# Velocity and angular cone of electrons launched from a band step

An electron that crosses an abrupt heterojunction into a material with a lower conduction-band edge converts the step $\Delta E_c$ into kinetic energy. Two questions follow: how fast does it move just past the interface, and how far does its direction stray from the normal? Cover the text below each **Predict** prompt and answer before reading on.

## Premises and conventions

- The interface is the plane $x=0$. Electrons travel towards $+x$, from the emitter (higher band edge) into the launch layer (lower band edge).
- In the emitter the band is isotropic and parabolic with mass $m_2$. The electrons arriving at the interface follow a Maxwell–Boltzmann distribution at temperature $T$.
- In the launch layer the central ($\Gamma$) valley is isotropic and obeys
$$\frac{p^2}{2m_1}=E(1+aE),$$
where $E$ is measured from the band edge of that layer, $m_1$ is the band-edge mass and $a>0$ is the nonparabolicity.
- The interface is uniform in its plane, so the transverse momentum $p_t$ is conserved. Energy is conserved too.
- Every incident electron that has a real normal momentum in the launch layer is transmitted. Speed and angle are evaluated just past the interface, before any scattering.

## Step 1: the speed at a given energy

**Predict:** is the speed $p/m_1$, or does the nonparabolicity change it?

The speed of a wave packet is $v=dE/dp$. Differentiating the dispersion relation gives
$$\frac{p\,dp}{m_1}=(1+2aE)\,dE ,$$
and therefore
$$v=\frac{p}{m_1(1+2aE)} .$$
Inserting $p=\sqrt{2m_1E(1+aE)}$ yields
$$v(E)=\frac{\sqrt{2E(1+aE)/m_1}}{1+2aE}.$$
Because the band is isotropic, the velocity is parallel to the momentum. The angle of flight can therefore be read from momentum components.

## Step 2: the ceiling on the speed

**Predict:** does $v$ grow without limit as the step is made higher?

Use $4aE(1+aE)=(1+2aE)^2-1$ in the square of the speed:
$$v^2=\frac{1}{2am_1}\left[1-\frac{1}{(1+2aE)^2}\right].$$
The bracket rises with $E$ and stays below one. Hence $v$ increases monotonically towards
$$v_\infty=\frac{1}{\sqrt{2am_1}}$$
without reaching it at finite energy.

Now apply energy conservation. Let $\varepsilon_x$ and $\varepsilon_t=p_t^2/2m_2$ be the normal and transverse kinetic energies in the emitter. After the step,
$$E=\Delta E_c+\varepsilon_x+\varepsilon_t\ \ge\ \Delta E_c .$$
Since $v$ rises with $E$, every launched electron satisfies
$$v(\Delta E_c)\le v<v_\infty .$$
The lower end, $v(\Delta E_c)$, is the launch speed in the limit $k_BT\to0$.

## Step 3: which electrons arrive?

**Predict:** the mean normal energy in a gas is $k_BT/2$. Is it the same for electrons striking a plane?

The arrival rate contains a factor $v_x$, so it is proportional to
$$v_x\,e^{-(\varepsilon_x+\varepsilon_t)/k_BT}\,dp_x\,d^2p_t .$$
Here $v_x\,dp_x=d\varepsilon_x$. After integration over the azimuth, $d^2p_t$ becomes $2\pi p_t\,dp_t=2\pi m_2\,d\varepsilon_t$. With $X=\varepsilon_x/k_BT$ and $Y=\varepsilon_t/k_BT$, the normalised distribution of arrivals is
$$e^{-X-Y}\,dX\,dY,\qquad X,Y\ge0 .$$
Each of the two energies has mean $k_BT$, so the faster arrival of fast electrons has doubled the mean normal energy. For the transverse momentum,
$$\langle p_t^2\rangle=2m_2k_BT .$$

## Step 4: the angle of one electron

**Predict:** which mass belongs with the transverse momentum, and which with the normal momentum?

The transverse momentum was set in the emitter, so $p_t^2=2m_2\varepsilon_t$. The total momentum obeys the dispersion relation of the launch layer. Subtraction gives the normal part,
$$p_x^2=2m_1E(1+aE)-2m_2\varepsilon_t ,$$
and the angle $\theta$ from the normal follows from
$$\tan^2\theta=\frac{p_t^2}{p_x^2}=\frac{m_2\varepsilon_t}{m_1E(1+aE)-m_2\varepsilon_t}.$$

An electron that starts at rest at the emitter band edge has $p_x^2=P_0^2$, with
$$P_0^2=2m_1\Delta E_c(1+a\Delta E_c).$$

## Step 5: the mean over the thermal flux

**Predict:** may $p_x^2$ be replaced by $P_0^2$ inside the average?

Look at how $p_x^2$ changes with the thermal energies:
$$\frac{\partial p_x^2}{\partial\varepsilon_x}=2m_1(1+2aE)>0,\qquad
\frac{\partial p_x^2}{\partial\varepsilon_t}=2m_1(1+2aE)-2m_2 .$$
Suppose first that
$$m_2\le m_1(1+2a\Delta E_c).$$
Because $E\ge\Delta E_c$, neither derivative is negative. Thus $p_x^2\ge P_0^2$ for every arrival, and two consequences follow.

1. Every incident electron has a real $p_x$ and enters the launch layer.
2. $\tan^2\theta\le p_t^2/P_0^2$ for each of them, so
$$\langle\tan^2\theta\rangle\le\frac{\langle p_t^2\rangle}{P_0^2}.$$

The bound becomes the value itself at low temperature. At fixed $X$ and $Y$, $p_x^2\to P_0^2$ as $k_BT\to0$. The ratio $\tan^2\theta/k_BT$ never exceeds $2m_2Y/P_0^2$, which is integrable with weight $e^{-X-Y}$. Dominated convergence then allows the limit to be taken inside the average. To leading order in $k_BT$,
$$\boxed{\langle\tan^2\theta\rangle\simeq\frac{m_2}{m_1}\,\frac{k_BT}{\Delta E_c(1+a\Delta E_c)}}$$

**The parabolic limit.** Setting $a=0$ gives
$$\langle\tan^2\theta\rangle\simeq\frac{m_2}{m_1}\frac{k_BT}{\Delta E_c}.$$

**Predict:** what goes wrong in this limit if $m_2>m_1$?

Now $p_x^2$ falls linearly with $\varepsilon_t$ and vanishes at $\varepsilon_t=m_1(\Delta E_c+\varepsilon_x)/(m_2-m_1)$. Near that point the integral of $1/p_x^2$ diverges logarithmically, so the unrestricted mean does not exist under unit transmission. The cone is then defined by the electrons with $\varepsilon_t\le P_0^2/4m_2$. For them $p_x^2\ge P_0^2/2$, which again supplies an integrable bound, and the same leading term results. The excluded fraction of the flux is $\exp(-P_0^2/4m_2k_BT)$, which vanishes as $k_BT\to0$.

**Shape of the cone.** Write $\Theta^2$ for the boxed expression. To leading order $\tan^2\theta=\Theta^2Y$, and $Y$ is exponentially distributed. The fraction of electrons outside the angle $\theta$ is therefore $\exp(-\tan^2\theta/\Theta^2)$. The cone of half-angle $\arctan\Theta$ holds a fraction $1-1/e$ of them.

## Step 6: the L-valley threshold

Let the L-valley minimum of the launch layer lie $\Delta_L\ge\Delta E_c$ above its $\Gamma$ minimum. An electron with $E\ge\Delta_L$ has L-valley states at its own energy.

**Predict:** if $\Delta E_c$ is just below $\Delta_L$, are all electrons below threshold?

The thermal energy adds to the step. The sum $u=X+Y$ has density
$$\int_0^u e^{-u}\,dX=u\,e^{-u}.$$
With $g=(\Delta_L-\Delta E_c)/k_BT$, the fraction of arrivals at or above threshold is
$$f_L=\int_g^\infty u\,e^{-u}\,du=(1+g)\,e^{-g}.$$
At $\Delta E_c=\Delta_L$ this fraction is one.

## Numerical illustration: an InAlAs-into-InGaAs model step

Take a model junction of this kind at 300 K. All its material parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Step $\Delta E_c$ | 0.50 eV |
| Threshold $\Delta_L$ | 0.55 eV |
| Nonparabolicity $a$ | 1.2 eV⁻¹ |
| Launch-layer mass $m_1$ | 0.04 electron masses |
| Emitter mass $m_2$ | 0.08 electron masses |

**Check the condition.** Here $m_2/m_1=$ 2, below $1+2a\Delta E_c=$ 2.20. Every arrival enters, and the boxed result is an upper bound on the mean.

**Speed.** The launch speed is $v(\Delta E_c)=$ 1.21 × 10⁶ m/s, against a ceiling $v_\infty=$ 1.35 × 10⁶ m/s. The parabolic formula, $\sqrt{2\Delta E_c/m_1}$, would give 2.10 × 10⁶ m/s, which lies above the ceiling.

**Cone.** The boxed formula gives $\langle\tan^2\theta\rangle\simeq$ 0.0646, a half-angle $\arctan\Theta$ of 14.3 degrees. Averaging the full expression of Step 4 over the thermal flux gives 0.0593, below the bound as required. With $a=0$ the leading formula would give a half-angle of 17.8 degrees: nonparabolicity lowers the speed but narrows the cone, because it raises the normal momentum.

**Threshold.** Although the step lies below $\Delta_L$, a share $f_L=$ 42.4 % of the electrons enters at or above the threshold.

**Predict:** is it worth raising the step to $\Delta_L$ to gain speed?

In this model the launch speed would rise by 1.30 %, while the share of electrons at or above the L-valley threshold would rise from 42.4 % to all of them.

The step $\Delta E_c$ is varied up to $\Delta_L$ in the plot, with $T=$ 300 K, $\Delta_L=$ 0.55 eV and $a=$ 1.2 eV⁻¹ held fixed; the curves show the launch speed as a fraction of its ceiling $v_\infty$ and the share $f_L$. The speed gains less and less as the step grows, while $f_L$ stays near zero for low steps and then climbs steeply, reaching one at $\Delta_L$.

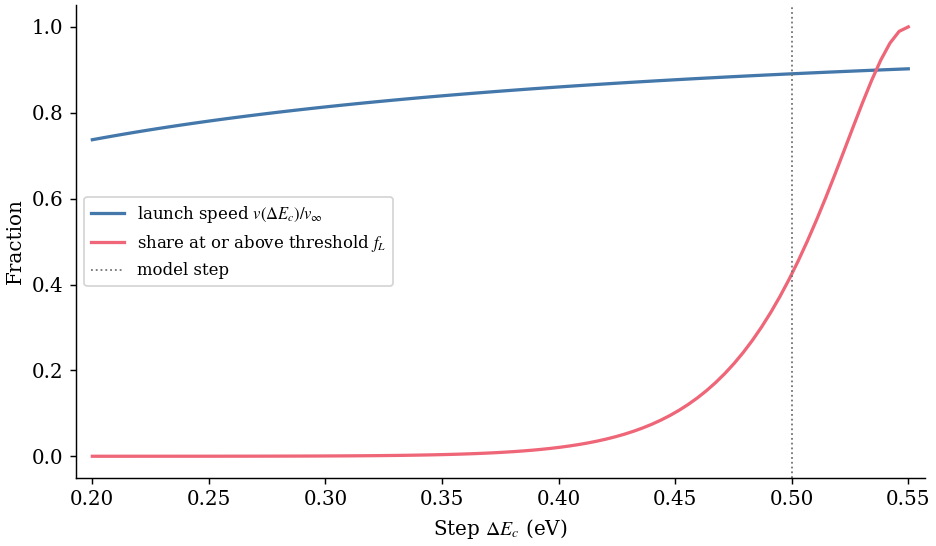

